# Reading a coupling from the width of a mixing curve

In ferrocene an iron atom sits between two C₅H₅ rings. How strongly an iron 3d orbital mixes with a ring π combination of the same symmetry depends on their energy separation and on a coupling energy $V$. The figure comes from an extended Hückel model of the staggered molecule in which the 3d energy $E_d$ is varied freely. $E_\pi$ is the energy of the π combination, and $q$ is the 3d share of the lower of the two mixed levels. The mixing $y=4q(1-q)$ is 1 for an equal blend and 0 for none. No axis shows $V$ in electronvolts, but the curves in panel (a) contain it.

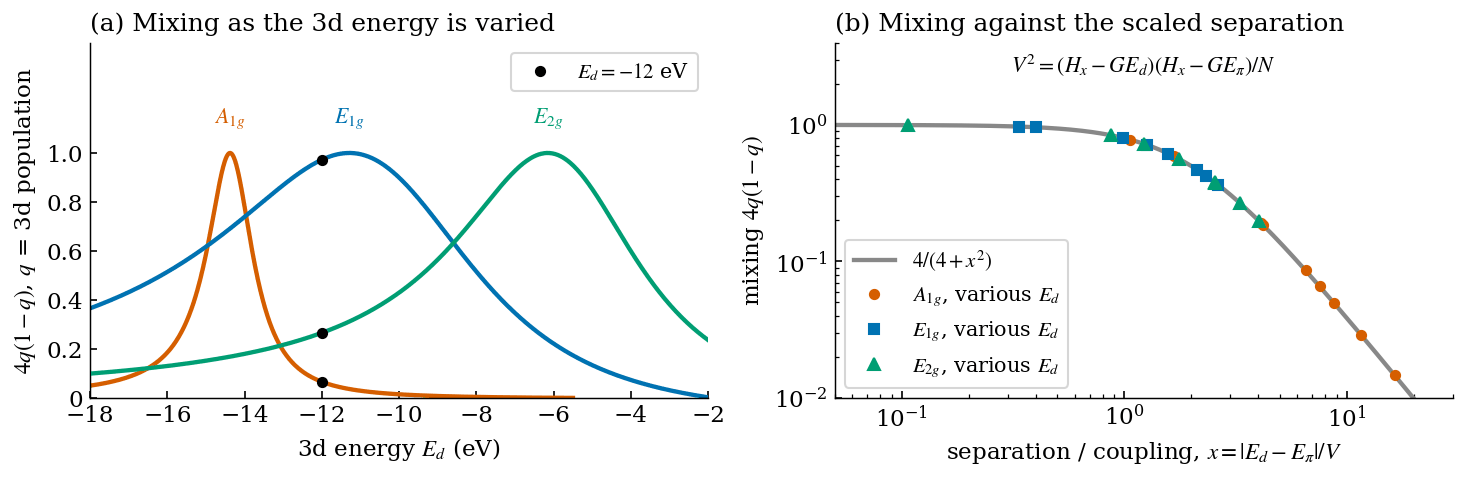

**The law.** In panel (b) the symbols of all three symmetries fall on one grey curve,

$$y=\frac{4}{4+x^2},\qquad x=\frac{|E_d-E_\pi|}{V}.$$

Two consequences turn panel (a) into a measuring device. The mixing peaks where $E_d=E_\pi$, and it has dropped to one half where $x=2$. The distance from $E_\pi$ to a half-height point is therefore $2V$, with $V$ taken at that point.

**The readings.** Take the green $E_{2g}$ curve. Its top is too flat to locate $E_\pi$ well by eye, but $E_\pi$ belongs to the rings alone and doesn't move with $E_d$. The model gives it as −6.15 eV. Only the steep flanks need reading, each to about ±0.1 eV:

- half height, left flank: −9.4 eV
- half height, right flank: −3.6 eV

**The couplings.**

$$V_\text{left}=\frac{9.4-6.15}{2}=1.63\ \text{eV},\qquad V_\text{right}=\frac{6.15-3.6}{2}=1.28\ \text{eV}.$$

Each carries $0.1/2=0.05$ eV. With independent reading errors, the difference is $0.35\pm0.07$ eV. The lopsidedness of the curve is thus a real signal: the coupling grows as the 3d level sinks.

The molecule's geometry, and with it the orbital overlap, is the same all along the curve. The change comes from the model's energy rule, which makes the interaction proportional to the overlap times the sum of a carbon energy and $E_d$. A deeper $E_d$ gives a stronger interaction, and the correction for overlap offsets only part of the gain.

**A prediction.** Suppose $V$ continues along a straight line through the two values. At $E_d=-12$ eV,

$$V\approx1.63+\frac{2.6}{5.8}\times0.35=1.79\ \text{eV}.$$

The separation there is $12-6.15=5.85$ eV, so $x\approx3.3$ and

$$y\approx\frac{4}{4+3.3^2}=0.27,$$

with about ±0.02 carried over from the readings. The black dot on the green curve gives the model's own answer. Read its height and compare.

**Where to read.** You can also work the other way: choose $E_d$ and read the height. With $E_\pi$ known, the height is then the only source of reading error. Solving the law for $V$ shows that a slip $\delta y$ produces a relative error

$$\frac{\delta V}{V}=\frac{\delta y}{2y(1-y)},$$

which is smallest at $y=\tfrac12$. For $\delta y=0.01$ it is 2% there and still only 2.5% at the green curve's black dot. At the black dot on the blue curve, where $y\approx0.97$, the same slip costs about 17%. Near the top, almost any coupling gives nearly complete mixing.

**A new case.** For the orange $A_{1g}$ curve, you don't even need $E_\pi$. Adding the two flanks gives the full width at half height, $W=2V_\text{left}+2V_\text{right}$, so the mean coupling is

$$\bar V=\frac W4.$$

Read the two energies at which the orange curve passes 0.5 and divide their distance by four. The result should lie between 0.3 and 0.4 eV, about a quarter of the green curve's mean of 1.45 eV. Yet the orange peak is just as high as the green one: even a weak coupling mixes two levels completely when their energies coincide. What it loses is range.

This $A_{1g}$ value describes 3d alone. It rests on a small overlap, left over from two contributions that largely cancel, so it is sensitive to the orbitals chosen. Iron 4s, which has the same symmetry and is left out here, affects the lowest $A_{1g}$ level far more.